In a uniform electron gas treated with exchange alone, the energy at the Fermi surface climbs more steeply with wavenumber than it does for free electrons. Panel (a) sorts this extra slope by momentum transfer $q$, so areas under the curves are contributions to the Fermi velocity. The interaction is $\operatorname{erfc}(\omega r)/r$, with a range of about $1/\omega$. For each solid curve, read where its left flank reaches half the height of the dashed plateau.

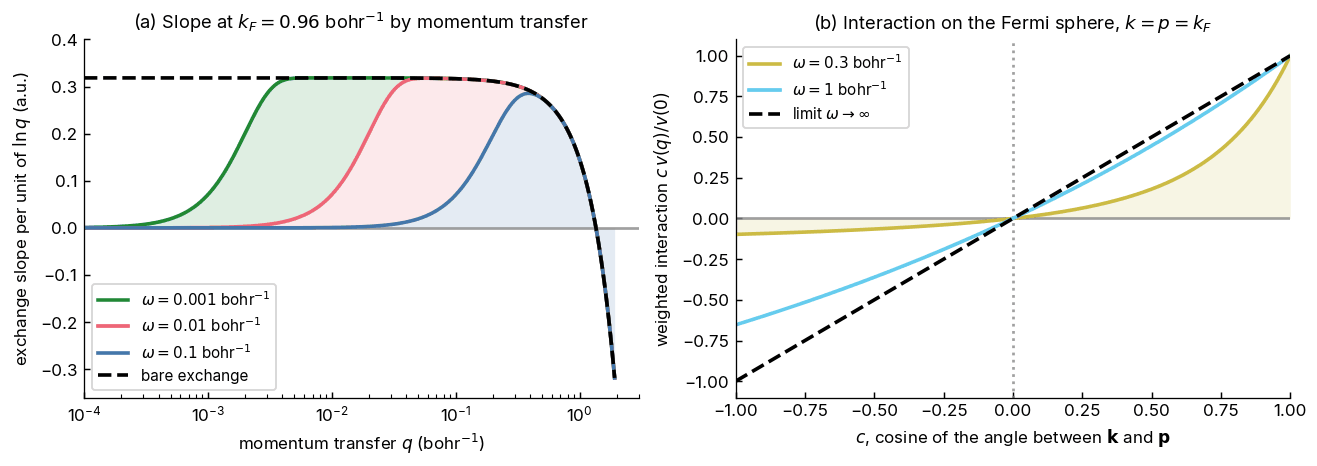

| Curve | $q$ at half height (bohr⁻¹) | $q/\omega$ |
|---|---|---|
| green | 0.0017 | 1.7 |
| salmon | 0.017 | 1.7 |
| blue | 0.17 | 1.7 |

The constant ratio means that a tenfold longer range moves the flank by one full decade, $\ln 10\approx2.3$ on this scale. Multiply that by the plateau height: the green and salmon bands each add about 0.7 a.u. to the velocity, against 0.96 for free electrons.

Bare exchange has no flank. Its plateau continues to $q=0$, adding the same amount in every decade, so the velocity diverges. The density of states at the Fermi level, which is inversely proportional to the velocity, therefore vanishes. Any finite range keeps it alive. In a real metal the electrons screen one another, a correlation effect left out here.